Dear colleague,

In a pad model with elastic summits of exponentially distributed height, a removal rate quadratic in local pressure still gives an average rate linear in nominal pressure $p$, up to a pressure $p_0$ derived below. One pad summit per cell is enough to show it.

Divide the pad into cells of area $A$, each with one elastic summit of tip radius $R$ and contact modulus $E^*$. The wafer is a rigid, smooth plane. Summit heights $z\ge 0$ are random with density $e^{-z/s}/s$, and the plane sits at a common height $d\ge 0$. A summit with $z>d$ is compressed by $\delta=z-d$. I assume frictionless Hertz contact with $\delta\ll R$, independent summits, and removal inside contact spots only, at the local rate $kVq^2$, where $V$ is the sliding speed and $q$ the contact pressure.

Hertz theory gives a spot of radius $a=\sqrt{R\delta}$ with
\begin{equation}
q(r)=q_0\sqrt{1-r^2/a^2},\qquad q_0=\frac{2E^*}{\pi}\sqrt{\frac{\delta}{R}} .
\end{equation}
Integrating $q$ and $kVq^2$ over the spot gives its load and its volume removal rate:
\begin{equation}
F=\tfrac43E^*\sqrt R\,\delta^{3/2},\qquad
W=\frac{2}{\pi}\,kVE^{*2}\delta^2 .
\end{equation}

A summit touches with probability $P=e^{-d/s}$. Given contact, $\delta$ has density $e^{-\delta/s}/s$, whatever the value of $d$. Averaging over cells and dividing by $A$ gives the nominal pressure and the thickness removal rate:
\begin{equation}
p=p_0P,\quad p_0=\frac{\sqrt\pi\,E^*\sqrt{Rs^3}}{A},\qquad
\dot h=\frac{4kVE^{*2}s^2}{\pi A}\,P .
\end{equation}
Pressing harder raises $P$ and leaves the distribution of spot pressures unchanged. Eliminating $P$,
\begin{equation}
\dot h=\frac{2}{\sqrt\pi}\,kVQ\,p,\qquad Q=\frac{2E^*}{\pi}\sqrt{\frac sR},\qquad 0<p\le p_0 .
\end{equation}

For numbers, take a model pad with assumed values $E^*=5$ MPa, $R=50$ $\mu$m, $s=5$ $\mu$m and $A=10000$ $\mu$m$^2$, and an assumed removal coefficient $k=0.15$ GPa$^{-2}$. At $V=1$ m/s these give $Q=1.01$ MPa and $p_0=70.1$ kPa. Two nominal pressures then yield

\begin{center}
\begin{tabular}{cccc}
$p$ (kPa) & $d$ ($\mu$m) & $P$ & $\dot h$ (nm/s)\\ \hline
10 & 9.73 & 0.143 & 1.70\\
20 & 6.27 & 0.285 & 3.41
\end{tabular}
\end{center}

Doubling $p$ lowers the plane by $s\ln2$ and doubles the rate. The same load spread evenly over the cell would give $kVp^2$, which rises fourfold.

The average rate $\dot h$ of the random summits is compared with the rate $kVp^2$ of an evenly spread load in the plot, for the same model pad at $V=1$ m/s and nominal pressures up to just below $p_0$. On the logarithmic axes the summits give a line of slope 1 and the even load a line of slope 2. The summits remove more throughout this range, but their advantage shrinks as $p$ rises.

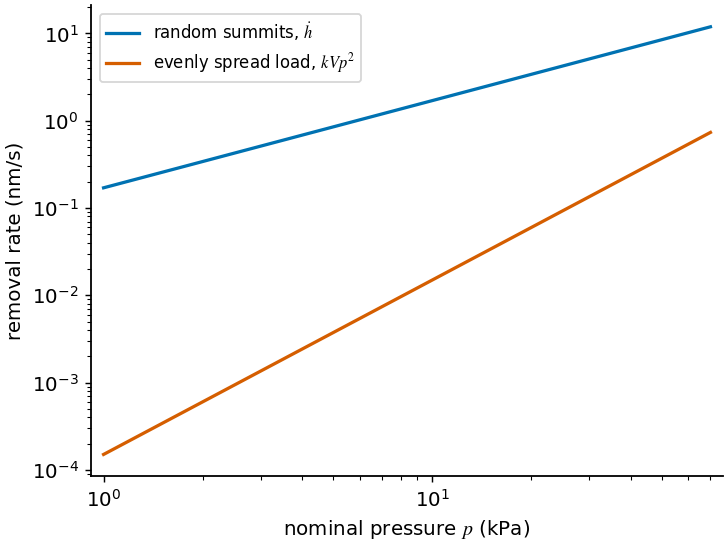

Now let the local law be $kVq^m$, with $k$ in units of pressure$^{-m}$. With $u=1-r^2/a^2$, one spot removes
\begin{equation}
W_m=kV\pi R\delta\,q_0^m\int_0^1u^{m/2}\,du
=\frac{kV\pi R\delta\,q_0^m}{1+m/2},
\end{equation}
where the integral converges for $m>-2$. Since $q_0=Q\sqrt{\delta/s}$, the exponential average is
\begin{equation}
\dot h_m=\frac{P}{A}\,kV\pi RsQ^m\,\Gamma\!\left(1+\frac m2\right).
\end{equation}
Dividing by $p=p_0P$ gives
\begin{equation}
\dot h_m=kVp\,Q^{m-1}\,\frac{2}{\sqrt\pi}\,\Gamma\!\left(1+\frac m2\right),\qquad m>-2 .
\end{equation}
At $m=2$, $\Gamma(2)=1$ recovers the quadratic case above. At $m=1$ the prefactor is one and $Q$ drops out, leaving $kVp$. For any other $m>-2$ the rate remains linear in $p$, while the exponent enters the Preston coefficient through $Q^{m-1}$ and the gamma function.